# Random scission of a suppressor in a bleed-and-feed bath: limits and scaling

**The premises.** A well-mixed copper bath of constant volume $V$ is fed and bled at the same volume flow $B$, so the dilution rate is $d=B/V$. The feed carries suppressor chains of a single length $L$ at number concentration $n_0$. Length is continuous. A chain of length $x$ is cut at rate $kx$, at a uniformly random point, with $k$ constant. Fragments do not recombine. Polymer leaves through the bleed, which removes all lengths alike, and by no other route.

**Why there are two populations.** No cut produces a chain of length $L$, so intact chains have a concentration $N$ of their own, while fragments have a density $n(x)$ on $0<x<L$. Any chain longer than $x$ yields pieces in $(x,x+\mathrm{d}x)$ at rate $2k\,\mathrm{d}x$, because the piece can come from either end. Let $G(x)=N+\int_x^L n(y)\,\mathrm{d}y$ count the chains of length at least $x$. The steady balances are

$$(d+kL)N=d\,n_0,\qquad (d+kx)\,n(x)=2k\,G(x).$$

Since $n=-G'$, the second makes $(d+kx)^2G$ constant. The condition $G(L)=N$ fixes the constant:

$$N=\frac{d\,n_0}{d+kL},\qquad G(x)=\frac{d\,n_0(d+kL)}{(d+kx)^2},\qquad n(x)=\frac{2k\,d\,n_0(d+kL)}{(d+kx)^3}.$$

**What dimensions decide.** The balances are linear, so $n_0$ is an overall factor. The rate $d$ is an inverse time, and $k$ is an inverse time per length. With $L$ they give one new length and one dimensionless group:

$$\ell=\frac dk,\qquad \lambda=\frac{L}{\ell}=\frac{kLV}{B}.$$

A chain of length $\ell$ is as likely to be cut next as to be bled next. The group $\lambda$ is the mean number of cuts that the material of one fed chain receives during the mean residence time $1/d$.

If scission is taken to be driven by the plating current $I$, with $k=\kappa I/V$ and $\kappa$ constant, then $\lambda=\kappa IL/B$. The volume cancels, and scaling $B$ with $I$ preserves the steady distribution.

**Count the intact chains in every average.** The moments of the whole population are $M_0=G(0)$ and $M_p=p\int_0^L x^{p-1}G\,\mathrm{d}x$ for $p\ge1$:

$$M_0=n_0(1+\lambda),\qquad M_1=n_0L,\qquad M_2=2n_0\ell^2\left[(1+\lambda)\ln(1+\lambda)-\lambda\right].$$

Each cut adds one chain and conserves length. The total polymer mass, proportional to $M_1$, therefore carries no information about $k$. The number average $L_n=M_1/M_0$ and the weight average $L_w=M_2/M_1$ are

$$L_n=\frac{L}{1+\lambda},\qquad L_w=\frac{2L}{\lambda^2}\left[(1+\lambda)\ln(1+\lambda)-\lambda\right].$$

The dispersity is $D=L_w/L_n$. The intact share of the mass is $N/n_0=1/(1+\lambda)$.

**Fast dilution, $\lambda\ll1$.** Expanding in $\lambda$ gives

$$\frac{L_n}{L}=1-\lambda+\lambda^2-\dots,\qquad \frac{L_w}{L}=1-\frac{\lambda}{3}+\frac{\lambda^2}{6}-\dots,\qquad D=1+\frac{2\lambda}{3}-\dots,$$

$$n(x)=\frac{2\lambda n_0}{L}\left[1+\lambda\left(1-\frac{3x}{L}\right)+\dots\right].$$

The leading density is flat because a single cut lands anywhere with equal probability. A cut at fraction $u$ multiplies the sum of squared lengths by $u^2+(1-u)^2$, whose mean is $2/3$. This is why $L_w$ initially falls a third as fast as $L_n$. The two averages also cross over at different points: $L_n$ reaches $L/2$ at $\lambda=1$, and $L_w$ does so at $\lambda$ = 4.12.

**Slow dilution, $\lambda\gg1$.** Using $\ln(1+\lambda)=\ln\lambda+1/\lambda-\dots$ gives

$$L_n=\ell\left(1-\frac1\lambda+\dots\right),\qquad L_w=2\ell\left(\ln\lambda-1+\frac{\ln\lambda+1}{\lambda}+\dots\right),$$

$$D=2(\ln\lambda-1)+\frac{4\ln\lambda}{\lambda}+\dots$$

The number average loses its dependence on the feed length, but the weight average keeps a logarithm of it. The reason shows in the density per unit of fed length, which for any $\lambda$ is

$$\frac{n(x)}{n_0L}=\frac{2}{\ell^2}\,\frac{1+1/\lambda}{(1+x/\ell)^3}.$$

For $x\ll\ell$ the shape is a plateau, $1-3x/\ell+\dots$ For $\ell\ll x<L$ it is a tail, $(\ell/x)^3(1-3\ell/x+\dots)$. In the tail $x^2n/(n_0L)\approx2\ell/x$, so at fixed $\ell$ its integral over the fragments grows logarithmically with the cutoff $L$. The weight average $L_w=M_2/(n_0L)$ is this integral plus the term $L/(1+\lambda)<\ell$ from the intact chains. The mass density $xn$ peaks at $x=\ell/2$, which lies inside the range when $\lambda>1/2$.

**Where the power law comes from.** Material that has spent a time $t$ in the bath carries Poisson-distributed cuts of density $kt$. A piece of length at least $x$ can start at the left end of the original chain or at any cut within the first $L-x$ of its length. Each start succeeds with probability $e^{-ktx}$, so the mean number of such pieces per fed chain is

$$g(x,t)=\left[1+kt(L-x)\right]e^{-ktx}.$$

Ages in a well-mixed bath have the density $d\,e^{-dt}$, and $n_0\int_0^\infty d\,e^{-dt}g\,\mathrm{d}t$ reproduces $G(x)$. The algebraic tail is a mixture of exponentials of different ages.

**How long "steady" takes.** Start with a bath of fresh feed. At time $t$ a fraction $e^{-dt}$ of the material has age $t$, and younger material has the age density above. Adding the two parts gives

$$\frac{G(x,t)-G(x)}{n_0}=\left[\frac{kx\,[1+kt(L-x)]}{d+kx}-\frac{d\,k(L-x)}{(d+kx)^2}\right]e^{-(d+kx)t}.$$

The intact chains, $x=L$, relax with time constant $1/(d+kL)$. The total count, $x=0$, relaxes with $1/d$, which is longer by the factor $1+\lambda$. At large $\lambda$ a settled intact concentration thus does not imply a settled distribution.

**A threshold adds a second crossover.** Assume that chains suppress copper deposition when their length is at least $x_c<L$ and are inactive otherwise. Put $c=x_c/L$ and $s=x_c/\ell=\lambda c$. The inactive mass fraction is

$$W=\frac{1}{n_0L}\int_0^{x_c}x\,n\,\mathrm{d}x=\frac{s(s+c)}{(1+s)^2}.$$

For $c\ll1$ there are three regimes, with crossovers near $\lambda=1$ and $\lambda=1/c$:

| Regime | Leading term and correction |
|---|---|
| $\lambda\ll1$ | $W=\lambda c^2\,[1+(1-2c)\lambda+\dots]$ |
| $1\ll\lambda\ll1/c$ | $W=s^2\,[1+1/\lambda-2s+\dots]$ |
| $\lambda\gg1/c$ | $1-W=(2-c)/s-(3-2c)/s^2+\dots$ |

The linear law counts short pieces cut from an end, which need one cut. The quadratic law counts short interior pieces, which need two.

Since $\partial W/\partial s=[c+(2-c)s]/(1+s)^3>0$, a tolerance $W\le w$ sets a minimum bleed. Solving the quadratic $W=w$ gives

$$B\ge\frac{Vkx_c}{s_w},\qquad s_w=\frac{2w-c+\sqrt{c^2+4w(1-c)}}{2(1-w)}.$$

The *number* of active chains, $G(x_c)=n_0(1+\lambda)/(1+\lambda c)^2$, behaves differently. For $c<1/2$ it first rises with $\lambda$ and peaks at $\lambda_*=1/c-2$, with the value $n_0/[4c(1-c)]$.

**The correction for discrete bonds.** Let the chain consist of $L/a$ repeat units of length $a$, with each link breaking at rate $ka$. A link breaks before it is bled with probability $ka/(d+ka)$. One fed chain then gives on average

$$1+\left(\frac La-1\right)\frac{ka}{d+ka}=\frac{d+kL}{d+ka}$$

pieces. The number average becomes $L_n(1+a/\ell)$, so the continuum value requires $\ell\gg a$.

**Numbers for polyvinylpyrrolidone in a through-silicon-via bath.** Measure lengths in repeat units, each of mass 111.14 amu. Take $L$ = 360 and a feed of 0.05 kg/m³, so that $n_0$ = 7.53 × 10¹⁴ cm⁻³. Let $V$ = 0.2 m³ and $B$ = 0.1 cm³/s. The assumed model parameters are $k$ = 10⁻⁸ s⁻¹ per repeat unit and $x_c$ = 20; the results below belong to this model.

Then $\ell$ = 50 repeat units and $\lambda$ = 7.20. The intact chains relax in 2.82 days and the total count in 23.1 days. Varying the bleed gives:

| $B$ (cm³/s) | $\lambda$ | $N/n_0$ | $L_n$ | $L_w$ | $D$ | $W$ |
|---|---|---|---|---|---|---|
| 10 | 0.0720 | 0.933 | 336 | 352 | 1.05 | 2.36 × 10⁻⁴ |
| 1 | 0.720 | 0.581 | 209 | 296 | 1.41 | 0.00353 |
| 0.1 | 7.20 | 0.122 | 43.9 | 140 | 3.18 | 0.0930 |
| 0.01 | 72 | 0.0137 | 4.93 | 33.5 | 6.79 | 0.649 |

The small-$\lambda$ series gives $L_w$ = 352 for the first row, and the large-$\lambda$ series gives 33.5 for the last. Discrete bonds raise $L_n$ by 2.0 % in the third row and by 20 % in the last.

The chosen bleed lies between the crossovers $\lambda=1$ and $1/c$ = 18. Intact chains hold 12.2 % of the mass, yet 90.7 % of the mass is active, and active chains are 4.18 times as numerous as in the feed. Their number peaks at $\lambda_*$ = 16, while half the mass becomes inactive at $\lambda$ = 41.8. Holding $W$ at or below 0.05 requires a bleed of at least 0.157 cm³/s.

The intact mass falls away near $\lambda=1$, but the active mass holds up until $\lambda$ approaches $1/c$, and between these crossovers the number of active chains climbs to 4.76 times its feed value. The curves show $N/n_0$, $1-W$ and $G(x_c)/n_0$ against $\lambda$ for fixed $L$ = 360 and $x_c$ = 20 repeat units. For $\lambda\gg1/c$ all three fall as $1/\lambda$.

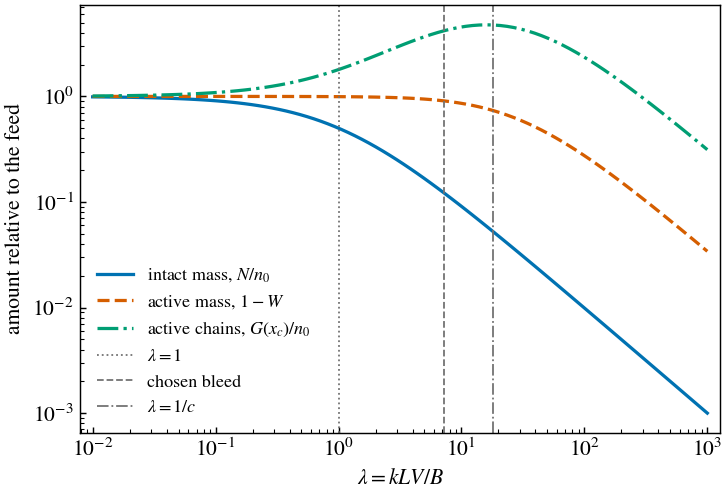

